# Rotational anisotropy of surface second-harmonic generation

**Lecturer.** The claim concerns the interface between silicon (111) and its thermal oxide. A pump at angular frequency $\omega$ arrives at fixed oblique incidence, and we record the reflected light at $2\omega$ while the wafer turns about its normal. With the azimuth $\varphi$ measured from a mirror plane of the interface,

$$I_{ss}\propto\sin^2 3\varphi,\qquad I_{pp}\propto|a+b\cos3\varphi|^2,$$

where $a$ and $b$ are complex and do not depend on $\varphi$. The first index is the pump polarisation, the second the detected one. For a surface of symmetry $C_{4v}$, the surface dipole response does not depend on $\varphi$ at all.

**Student.** What exactly do you assume?

**Lecturer.** Four premises.

1. The pump is an undepleted plane wave, $\mathbf E(t)=\mathrm{Re}(\mathbf E e^{-i\omega t})$.
2. The linear optics is that of flat, laterally uniform layers with scalar permittivities. For silicon this follows from its cubic symmetry; the oxide is modelled as isotropic.
3. The source is a thin sheet at the interface, with local dipole polarisation
$$P_i=\varepsilon_0\sum_{jk}\chi_{ijk}E_jE_k .$$
Here $P_i$ is the amplitude at $2\omega$, numerical factors from the time average are absorbed in $\chi_{ijk}$, and $\mathbf E$ is the pump field just inside the silicon. Since $E_jE_k=E_kE_j$, we take $\chi_{ijk}=\chi_{ikj}$.
4. Averaged over the illuminated spot, the interface has symmetry $C_{3v}$: a threefold axis along the normal and mirror planes containing it.

## Axes

**Student.** Where is the mirror plane on a (111) wafer?

**Lecturer.** Put $\hat z$ along $[111]$ and $\hat x$ along $[11\bar2]$, with $\hat y=\hat z\times\hat x$. Interchanging the first two cubic coordinates leaves both $[111]$ and $[11\bar2]$ unchanged. That interchange is therefore the mirror $y\to-y$, and the $xz$ plane is a mirror plane.

The beam has its own axes: $\hat X$ is the horizontal direction in the plane of incidence, and $\hat Y$ is the $s$ direction. They are

$$\hat X=\cos\varphi\,\hat x+\sin\varphi\,\hat y,\qquad \hat Y=-\sin\varphi\,\hat x+\cos\varphi\,\hat y,\qquad \hat Z=\hat z .$$

## Which tensor elements survive

**Student.** A third-rank tensor has 27 elements. Do we test each one?

**Lecturer.** Circular combinations shorten the work. For any vector define $V_\pm=V_x\pm iV_y$. A rotation by $\alpha$ about $\hat z$ multiplies $V_\pm$ by $e^{\pm i\alpha}$ and leaves $V_z$ alone. The six quadratic products of the field then each pick up a factor $e^{im\alpha}$:

| Product | $m$ |
|---|---|
| $E_z^2$ and $E_+E_-$ | $0$ |
| $E_+E_z$ | $1$ |
| $E_-E_z$ | $-1$ |
| $E_+^2$ | $2$ |
| $E_-^2$ | $-2$ |

Every quadratic polynomial in the field is a sum of these six.

**Student.** The field amplitudes are complex. Is $E_-$ still the conjugate of $E_+$?

**Lecturer.** In general it is not, and we never use that. $E_+$ and $E_-$ are two independent linear combinations of $E_x$ and $E_y$, and what follows are polynomial identities in them.

Now rotate the field by $\alpha=2\pi/3$. The interface is unchanged by that rotation, so the polarisation must simply rotate with the field. The left side $P_+$ acquires $e^{i\alpha}$, while a product of index $m$ acquires $e^{im\alpha}$. Its coefficient can be nonzero only if $m-1$ is a multiple of 3. In the table this leaves $m=1$ and $m=-2$. For $P_-$ the condition is that $m+1$ be a multiple of 3, which leaves $m=-1$ and $m=2$. For $P_z$ it is that $m$ be a multiple of 3, which leaves $m=0$. Hence

$$P_+=\varepsilon_0(2\kappa E_+E_z+\chi_3E_-^2),\qquad P_-=\varepsilon_0(2\kappa'E_-E_z+\chi_3'E_+^2),$$

$$P_z=\varepsilon_0(\chi_{zzz}E_z^2+\chi_{zxx}E_+E_-).$$

**Student.** You have four in-plane constants there, and the mirror has not been used.

**Lecturer.** Use it now. The reflection $y\to-y$ exchanges the subscripts $+$ and $-$. It turns the first equation into one for $P_-$, and comparison with the second gives $\kappa'=\kappa$ and $\chi_3'=\chi_3$. Half the sum of $P_+$ and $P_-$ is $P_x$; their difference divided by $2i$ is $P_y$:

$$P_x=\varepsilon_0\left[2\kappa E_xE_z+\chi_3(E_x^2-E_y^2)\right],$$

$$P_y=\varepsilon_0\left[2\kappa E_yE_z-2\chi_3E_xE_y\right].$$

Reading off the coefficients, $\kappa=\chi_{xxz}=\chi_{yyz}$ and $\chi_3=\chi_{xxx}=-\chi_{xyy}=-\chi_{yxy}=-\chi_{yyx}$. Together with $\chi_{zzz}$ and $\chi_{zxx}=\chi_{zyy}$, four independent constants remain.

## Turning the wafer

**Student.** Where does the factor 3 in $3\varphi$ come from? The field appears squared, so I would have expected $2\varphi$.

**Lecturer.** Two factors come from the field and one from the polarisation. From the definition of the beam axes,

$$E_X\pm iE_Y=e^{\mp i\varphi}E_\pm .$$

Call the left side $\tilde E_\pm$, so $E_\pm=e^{\pm i\varphi}\tilde E_\pm$, and define $\tilde P_\pm$ in the same way. Then

$$\tilde P_+=e^{-i\varphi}P_+=\varepsilon_0e^{-i\varphi}\left[2\kappa e^{i\varphi}\tilde E_+E_Z+\chi_3e^{-2i\varphi}\tilde E_-^2\right]=\varepsilon_0\left[2\kappa\tilde E_+E_Z+\chi_3e^{-3i\varphi}\tilde E_-^2\right].$$

The $\kappa$ term loses its phase factors; the $\chi_3$ term collects three of them. In the same way

$$\tilde P_-=\varepsilon_0\left[2\kappa\tilde E_-E_Z+\chi_3e^{3i\varphi}\tilde E_+^2\right].$$

Insert $\tilde E_\pm^2=E_X^2-E_Y^2\pm2iE_XE_Y$ and recombine:

$$P_X=\varepsilon_0\left\{2\kappa E_XE_Z+\chi_3\left[(E_X^2-E_Y^2)\cos3\varphi-2E_XE_Y\sin3\varphi\right]\right\},$$

$$P_Y=\varepsilon_0\left\{2\kappa E_YE_Z-\chi_3\left[(E_X^2-E_Y^2)\sin3\varphi+2E_XE_Y\cos3\varphi\right]\right\},$$

$$P_Z=\varepsilon_0\left[\chi_{zzz}E_Z^2+\chi_{zxx}(E_X^2+E_Y^2)\right].$$

The last line uses $E_+E_-=\tilde E_+\tilde E_-=E_X^2+E_Y^2$.

## From polarisation to detected light

**Student.** The detector sits outside the oxide. Multiple reflections in that film could spoil the pattern.

**Lecturer.** They change coefficients, but they cannot introduce an azimuth. By premise 2, the linear stack looks the same after any rotation about $\hat z$, and the plane of incidence is a mirror plane of it. The mirror keeps $s$ and $p$ waves separate. So inside the silicon an $s$ pump of amplitude $E_0$ gives

$$E_Y=e_YE_0,\qquad E_X=E_Z=0,$$

and a $p$ pump gives

$$E_X=e_XE_0,\qquad E_Z=e_ZE_0,\qquad E_Y=0.$$

At $2\omega$ the outgoing amplitudes are linear in the source:

$$E_s^{(2\omega)}=G_YP_Y,\qquad E_p^{(2\omega)}=G_XP_X+G_ZP_Z .$$

The factors $e$ and $G$ contain the oxide thickness, all reflections and any absorption. The rotational symmetry of the linear stack makes them independent of $\varphi$.

**Student.** Then $s$ in and $s$ out is just one substitution.

**Lecturer.** Yes. With $E_Y$ alone present, $P_Y=\varepsilon_0\chi_3E_Y^2\sin3\varphi$. Therefore

$$I_{ss}\propto|\varepsilon_0G_Y\chi_3e_Y^2E_0^2|^2\sin^2 3\varphi .$$

For $p$ in and $p$ out, set $E_Y=0$:

$$E_p^{(2\omega)}=\varepsilon_0E_0^2\,(a+b\cos3\varphi),$$

$$a=2G_X\kappa e_Xe_Z+G_Z(\chi_{zzz}e_Z^2+\chi_{zxx}e_X^2),\qquad b=G_X\chi_3e_X^2 .$$

Squaring the modulus gives the stated law. The two crossed combinations follow from the same equations:

| Pump, detected | Amplitude divided by $\varepsilon_0E_0^2$ |
|---|---|
| $s$, $s$ | $G_Y\chi_3e_Y^2\sin3\varphi$ |
| $p$, $s$ | $-G_Y\chi_3e_X^2\sin3\varphi$ |
| $s$, $p$ | $(G_Z\chi_{zxx}-G_X\chi_3\cos3\varphi)\,e_Y^2$ |
| $p$, $p$ | $a+b\cos3\varphi$ |

**Student.** One pattern has a sine and the other a cosine. At normal incidence $s$ and $p$ should be the same experiment, so is that a contradiction?

**Lecturer.** It is a useful check. At normal incidence the field is horizontal. If its azimuth is $\psi$, the polarisation along the field is $\varepsilon_0\chi_3E^2\cos3\psi$. A $p$ field has $\psi=\varphi$, which gives the cosine. An $s$ field has $\psi=\varphi+\pi/2$, and $\cos(3\varphi+3\pi/2)=\sin3\varphi$. The two results are the same law with the azimuth counted from different axes.

## A bond model as a test

**Student.** I accept the symmetry argument, but I would like to see the harmonics come out of something concrete.

**Lecturer.** Take a model surface with $N$ equal bonds. Bond $n$ has azimuth $\theta_n=2\pi n/N$ from $\hat x$, horizontal part $q$ and vertical part $r$. Let each bond polarise along itself in proportion to the square of the field along it: $\mathbf P\propto\sum_n\mathbf d_n(\mathbf d_n\cdot\mathbf E)^2$. The component of a bond along $\hat Y$ is $q\sin(\theta_n-\varphi)$. For an $s$ field of unit amplitude and three bonds,

$$P_Y\propto q^3\sum_{n=0}^{2}\sin^3(\theta_n-\varphi)=\tfrac34q^3\sin3\varphi .$$

To get the sum, write $\sin^3u=(3\sin u-\sin3u)/4$. The terms in $\sin u$ cancel over three equally spaced angles, and the three terms in $\sin3u$ are equal. For a $p$ field the component along $\hat X$ is $q\cos(\theta_n-\varphi)$, and

$$P_X\propto\tfrac34q^3E_X^2\cos3\varphi+3q^2r\,E_XE_Z .$$

This has the general form, with $\chi_3\propto\frac34q^3$ and $\kappa\propto\frac32q^2r$.

## The fourfold surface

**Student.** Then four bonds should give $\cos4\varphi$.

**Lecturer.** Try it. For $N=4$ the sum of $\sin^3(\theta_n-\varphi)$ vanishes, because both $\sin u$ and $\sin3u$ cancel over four equally spaced angles. The $p$ field gives $P_X\propto4q^2r\,E_XE_Z$, without any $\varphi$.

The general proof uses the table of $m$ again. With $\alpha=\pi/2$, a product can enter $P_+$ only if $m-1$ is a multiple of 4. Since $m$ runs from $-2$ to $2$, that leaves $m=1$. Likewise $P_-$ keeps $m=-1$, and $P_z$ keeps $m=0$. The mirror again makes the two in-plane constants equal. The result is the threefold tensor with $\chi_3=0$, and in the beam axes no $\varphi$ remains. This holds for every choice of polarisations. In particular $P_Y=2\varepsilon_0\kappa E_YE_Z$ vanishes for an $s$ pump, so the $s$-in, $s$-out signal of the surface dipole is zero.

## Does the bulk break the law?

**Student.** You have ignored the silicon below the interface. It has inversion symmetry, but a field gradient can still produce a second harmonic there.

**Lecturer.** Let us add it. The lowest such term is $P_i=\sum_{jkl}\Gamma_{ijkl}E_j\partial_kE_l$. It has four indices, and each contributes a phase $e^{\pm i\varphi}$ or none when we pass to beam axes. So its amplitude contains harmonics $e^{im\varphi}$ with $|m|\le4$. The (111) crystal repeats after $2\pi/3$, which restricts $m$ to $0$ and $\pm3$.

Now reflect the whole experiment in the $xz$ plane. This takes $\varphi$ to $-\varphi$, $\hat X(\varphi)$ to $\hat X(-\varphi)$, and $\hat Y(\varphi)$ to $-\hat Y(-\varphi)$. The $s$ pump enters squared, so its sign drops out; the detected $s$ amplitude changes sign once. The $ss$ amplitude is therefore odd in $\varphi$, which leaves $\sin3\varphi$. The $pp$ amplitude is even, which leaves $a+b\cos3\varphi$. Both laws survive, with bulk contributions inside their coefficients.

**Student.** And for the fourfold case?

**Lecturer.** There the words "surface dipole" matter. On a (001) surface of a cubic crystal, take $x$ and $y$ along the cubic axes and consider the bulk term $P_i=\zeta E_i\partial_iE_i$, without summation over $i$. An $s$ wave with horizontal wave number $k$ along $\hat X$ gives

$$P_Y=i\zeta kE_Y^2\left(\cos^3\varphi\sin\varphi-\sin^3\varphi\cos\varphi\right)=\tfrac{i}{4}\zeta kE_Y^2\sin4\varphi .$$

The gradient supplies the fourth index, and with it the fourth harmonic that a surface dipole cannot have.

**Student.** What if charge in the oxide puts a static field on the silicon?

**Lecturer.** If that field is laterally uniform and normal to the interface, every rotation about $\hat z$ and every vertical mirror leaves it unchanged. The symmetry remains $C_{3v}$, so the field can alter the coefficients but not the two angular laws.

## Reading the $pp$ pattern

**Student.** How many lobes does $I_{pp}$ have, three or six?

**Lecturer.** Expand it, with the common intensity factor absorbed into $a$ and $b$:

$$I_{pp}=|a|^2+2C\cos3\varphi+|b|^2\cos^2 3\varphi,\qquad C=\mathrm{Re}(a^*b),$$

$$\frac{dI_{pp}}{d\varphi}=-6\sin3\varphi\left(C+|b|^2\cos3\varphi\right).$$

If $|C|>|b|^2$, the bracket never vanishes, and there are three maxima and three minima per turn. If $|C|<|b|^2$, it vanishes between the zeros of $\sin3\varphi$. Since $I_{pp}$ is an upward parabola in $\cos3\varphi$, those new points are minima and all six zeros of $\sin3\varphi$ are maxima.

Three azimuths determine the curve. At $\varphi=0$, $\pi/6$ and $\pi/3$ the cosine is $1$, $0$ and $-1$, so

$$|a|^2=I_{pp}(\pi/6),\qquad C=\frac{I_{pp}(0)-I_{pp}(\pi/3)}4,$$

$$|b|^2=\frac{I_{pp}(0)+I_{pp}(\pi/3)}2-I_{pp}(\pi/6).$$

The relative phase $\delta$ of $b$ and $a$ follows from $\cos\delta=C/(|a||b|)$, up to its sign.

## Numerical illustration: silicon (111) under thermal oxide

**Student.** Could I take $a$ and $b$ as real and skip the phase?

**Lecturer.** Not with the pump chosen here. Its wavelength is 800 nm, so the photon energies are 1.55 eV at $\omega$ and 3.10 eV at $2\omega$. Both exceed the fundamental gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021). Absorption across the gap is energetically allowed at both frequencies, so the premises give no ground for real coefficients.

Take these made-up $pp$ readings, with background removed and the same detector sensitivity throughout:

| Azimuth $\varphi$ | Counts per second |
|---|---|
| $0$ | 900 |
| $\pi/6$ | 400 |
| $\pi/3$ | 180 |

**Student.** Then $|a|^2$ is 400 counts per second, $C$ is 180 and $|b|^2$ is 140.

**Lecturer.** So $|b|/|a|$ is 0.592, $\cos\delta$ is 0.761, and $|\delta|$ is 0.706 rad. Since $C$ exceeds $|b|^2$, the pattern has three lobes, with maxima at $\varphi=0$, $2\pi/3$ and $4\pi/3$.

Comparing $C$ with $|b|^2$ decides the number of lobes, and the plot shows this for $I_{pp}$ from $\varphi=0$ to $\pi/3$, with $|a|^2$ and $|b|^2$ held at 400 and 140 counts per second. With $C$ from the readings, the curve falls all the way from a maximum at $\varphi=0$ to a minimum at $\pi/3$, which gives three lobes per turn. With $C=|b|^2/4$ instead, the minimum lies in between and the curve rises again to a second, lower maximum at $\pi/3$, which gives six.

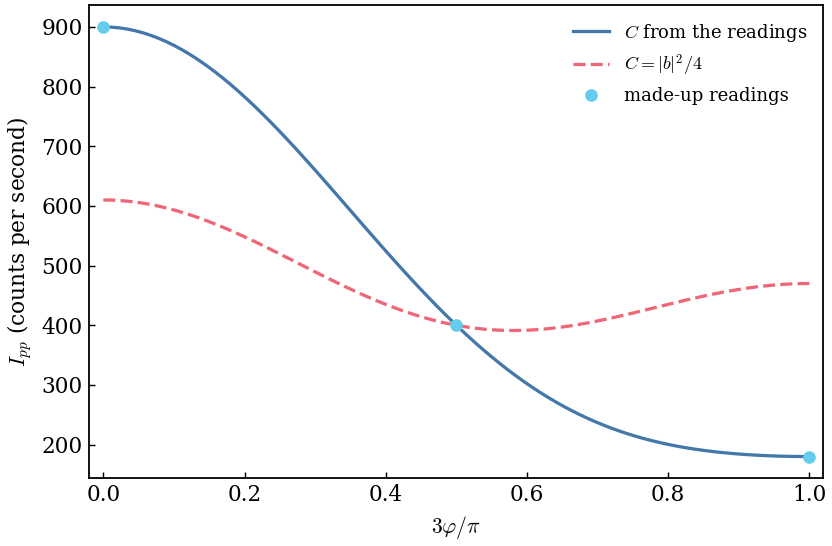

**Student.** And at an azimuth we have not measured, say $\varphi=\pi/9$?

**Lecturer.** There $\cos3\varphi=1/2$, so the law predicts $|a|^2+C+|b|^2/4$, which is 615 counts per second. The mean over a full turn is $|a|^2+|b|^2/2$, because $\cos3\varphi$ averages to zero and its square to $1/2$. That mean is 470 counts per second.